Appendix: Response of the critical aspect ratio in fluorocarbon atomic layer etching of SiO₂

1. Question

A cycle of atomic layer etching deposits a thin fluorocarbon film on SiO₂ and then exposes it to positive ions, which drive the reaction of the film with the oxide. The open field receives twice the ion fluence needed to use up the film. Up to what aspect ratio does the centre of a trench floor still complete its removal, and how does this limit respond when one condition is changed? Five changes are considered:

A. The ion energy rises from its assumed baseline value of 20 eV to 30 eV.
B. The ion exposure lasts twice as long.
C. The fluorocarbon film is 3/2 times as thick.
D. The ion mass is doubled at the same ion energy.
E. The long trench is replaced by a round hole.

2. Model and conventions

The trench is long, with vertical walls, width w and depth d, both measured with the film in place. Its aspect ratio is a = d/w. The position x across the floor is counted from the centre, so the corners lie at x = ±w/2. The depth is held fixed during one ion exposure.

Ions travel in straight lines from the plane of the opening, and those that strike a wall are lost to the floor. All ions have the same vertical kinetic energy E. Their horizontal velocity components are independent Gaussian variables with mean zero and variance τ/m, where m is the ion mass and τ the transverse thermal energy. The model system has the assumed values E = 20 eV and τ = 0.05 eV.

The in-plane tangent of an ion is t = v_x/v_z. Since v_z² = 2E/m, t is Gaussian with standard deviation

q = √(τ/(2E)).

The baseline value is q = 0.0354, the tangent of an angle of 2.02°.

The film has the same thickness at every floor point. Each unit of ion fluence removes the same oxide thickness until the film is used up at the saturation fluence F_s; then removal stops abruptly. Both F_s and the oxide thickness removed at saturation, h₀, are proportional to the film thickness. F_s does not depend on ion energy, mass or angle. The overdose factor is M = F₀/F_s, where F₀ is the fluence on the open field. The baseline has M = 2. In each change, the conditions that are not named keep their baseline values.

3. The critical aspect ratio

An ion that lands at x with tangent t crossed the plane of the opening at x − d·t. It reaches the floor if this crossing point lies between −w/2 and w/2. With ξ = x/w, the accepted tangents run from (ξ − 1/2)/a to (ξ + 1/2)/a. Integration of the Gaussian gives the fraction of the open-field fluence that arrives at ξ:

f(ξ) = ½ { erf[(1 + 2ξ)/(2√2 q a)] + erf[(1 − 2ξ)/(2√2 q a)] }.

Its derivative is

df/dξ = { exp[−(1 + 2ξ)²/(8q²a²)] − exp[−(1 − 2ξ)²/(8q²a²)] } / (√(2π) q a),

which is negative for ξ > 0 and positive for ξ < 0. The centre therefore receives the largest fraction on the floor:

f(0) = erf[1/(2√2 q a)].

Removal at the centre is complete if M f(0) ≥ 1. For M > 1, let u(M) be the positive solution of erf(u) = 1/M, that is, u(M) = erf⁻¹(1/M). The condition becomes a ≤ a_c, with

a_c(M) = 1/(2√2 q u(M)).

Because the centre is the best supplied point, no point of the floor completes its removal when a > a_c. Below a_c the centre completes, but the corners need a separate test. At a corner the fraction is

f(±1/2) = ½ erf[1/(√2 q a)],

which is less than 1/2 at every a > 0. With twofold overdose the corners thus remain incomplete at every nonzero aspect ratio, and a_c is a limit for the centre, not for the whole floor.

For the baseline, u = 0.477 and a_c = 21.0. At this aspect ratio the centre loses the full thickness h₀ in a cycle, while the corners lose 0.823 h₀. A floor that was flat before the cycle is then deepest in the middle.

4. Prediction by reasoning

Two rules follow from the formula for a_c.

Rule 1: at fixed M, a_c is inversely proportional to q. A narrower angular distribution raises the limit in the same proportion.

Rule 2: at fixed q, a_c changes by a larger factor than M. To show this, differentiate erf(u) = 1/M and use a_c ∝ 1/u. The logarithmic sensitivity is

S = d ln a_c / d ln M = √π exp(u²) erf(u)/(2u).

The integrand of erf(u) = (2/√π) ∫₀ᵘ exp(−s²) ds falls with s, so erf(u) > (2/√π) u exp(−u²). Hence S > 1 for every M > 1. Multiplying M by a factor g > 1 multiplies a_c by more than g. Dividing M by g, as long as M/g stays above 1, divides a_c by more than g.

Change A, higher energy. The vertical speed grows while the transverse speeds stay the same, so the ions arrive closer to the vertical. The limit rises. Since q ∝ 1/√E, an energy 3/2 times as large raises a_c by the factor √(3/2), which is less than the factor in energy.

Change B, longer exposure. The overdose factor goes from 2 to 4, so the centre needs a quarter of the open-field fluence instead of half. The limit rises, and by Rule 2 it more than doubles. The corners, which could not complete before, now can: they need half of the tangents on one side of the vertical, and a shallow enough trench supplies them.

Change C, thicker film. More fluence is needed to use up the film, and M falls from 2 to 4/3. The limit falls, and by Rule 2 it drops below 2/3 of its old value. A thicker film raises the removal per cycle on the open field, but it does not help a floor point where ions are the limiting supply.

Change D, heavier ions. At fixed E and τ, the vertical and transverse speeds both fall by the factor √2. Their ratio is unchanged, and so are q and M. The limit does not move.

Change E, round hole. Take the hole's diameter equal to w and its depth equal to d. In the long trench, an ion may have any tangent along the trench. In the hole, the wall also blocks ions inclined in that direction, so the limit falls. A bound on its size follows from the plane of the two tangents. The centre of the hole accepts a disc of radius 1/(2a), which lies inside a square of side 1/a. The square holds the fraction f(0)² of the ions, with f(0) taken for the trench. For the disc to hold 1/2, the square must hold more than 1/2, and f(0) must exceed 1/√2. The aspect ratio must then be smaller than a_c(√2), which by Rule 2 is smaller than a_c(2)/√2. The limit of the hole is therefore less than 1/√2 times that of the trench.

5. Calculation

Change A. The new spread is q = 0.0289, and the limit becomes a_c = 25.7, a rise of 22.5 percent.

Change B. Solving erf(u) = 1/4 gives u = 0.225 and a_c = 44.4, which is 2.12 times the baseline. For the corners, the condition M f(±1/2) ≥ 1 reads

(M/2) erf[1/(√2 q a)] ≥ 1.

For M > 2 it is met up to a = 1/(√2 q u(M/2)) = 2 a_c(M/2). With M = 4 this is twice the baseline limit, a = 41.9. Up to this aspect ratio the whole floor completes, because f decreases from the centre towards each corner. Between 41.9 and 44.4 the centre completes and the corners do not.

Change C. Solving erf(u) = 3/4 gives u = 0.813 and a_c = 12.3, which is 0.586 times the baseline. Consider a trench at the old limit, a = 21.0. Its centre still receives half of F₀, which is now 2/3 of the saturation fluence. It loses 2/3 of a saturated thickness that has grown by 3/2, so the oxide removed there per cycle is the same as before. The open field loses 3/2 times as much as before. The thicker film has turned a centre that kept pace with the open field into one that lags behind it.

Change D. The mass cancels in q² = (τ/m)/(2E/m) = τ/(2E). The limit remains a_c = 21.0.

Change E. The two tangents are independent Gaussian variables with the same q. The fraction inside a disc of radius ρ is 1 − exp[−ρ²/(2q²)], and with ρ = 1/(2a) the centre of the hole receives

f_hole = 1 − exp[−1/(8q²a²)].

Setting M f_hole = 1 gives the limit

a_hole = 1/(2√2 q √(ln[M/(M − 1)])).

For M = 2 this is a_hole = 12.0, or 0.573 times the trench value, in agreement with the bound 1/√2. A hole at the trench's old limit loses 0.407 h₀ at its centre per cycle.

The critical aspect ratio for the centre rises with the overdose factor M in both geometries, and the round hole stays below the trench throughout the plotted range. The curves are drawn for τ = 0.05 eV, with the trench at 20 eV and 30 eV and the hole at 20 eV. The points mark change C, the baseline and change B, which all lie on the trench curve for the baseline energy.

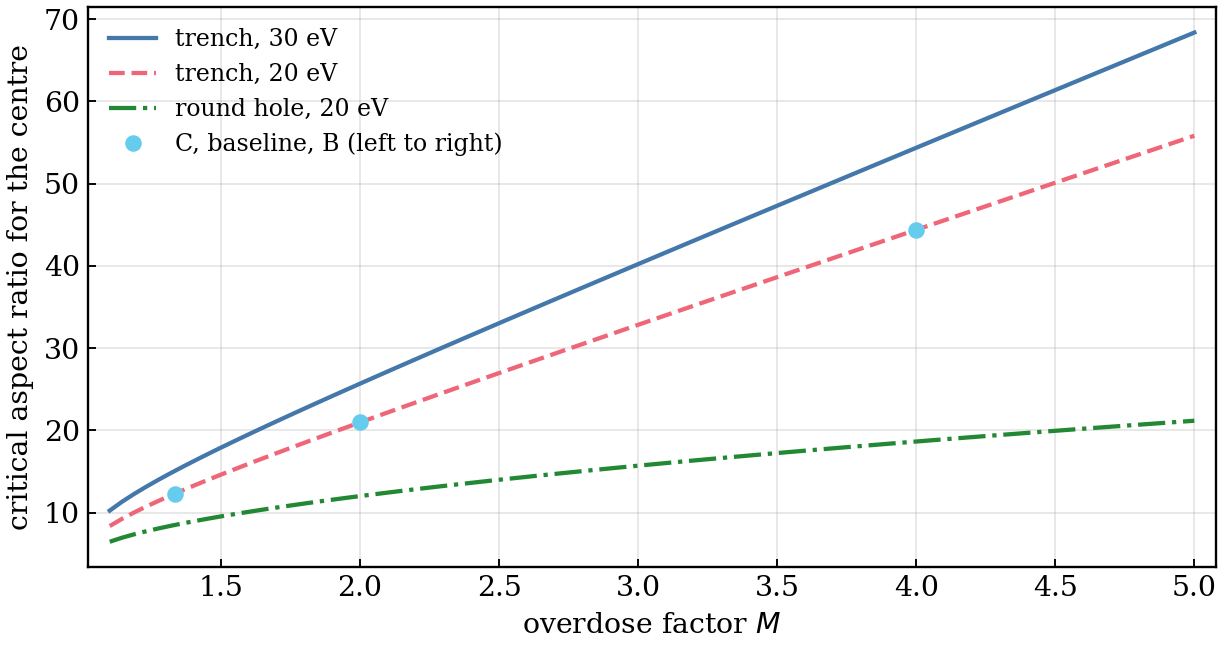

6. Comparison of the responses

Critical aspect ratio for the centre, followed by its ratio to the baseline:

Baseline: 21.0; 1
A, energy times 3/2: 25.7; 1.22
B, exposure times 2: 44.4; 2.12
C, film thickness times 3/2: 12.3; 0.586
D, ion mass times 2: 21.0; 1
E, round hole: 12.0; 0.573

The sensitivity to overdose at the baseline is S = 1.17. The sensitivity to energy is 1/2, because a_c ∝ √E at fixed M. For small relative changes, exposure time is therefore 2.33 times as effective as ion energy.

The same comparison can be made for the finite change A. To reach its limit at the original energy, the exposure must satisfy erf(u) = 1/M with u reduced by √(3/2). This gives M = 2.39, an exposure 1.20 times as long as the baseline. Rule 2 requires this factor to be smaller than √(3/2) = 1.22, and it is.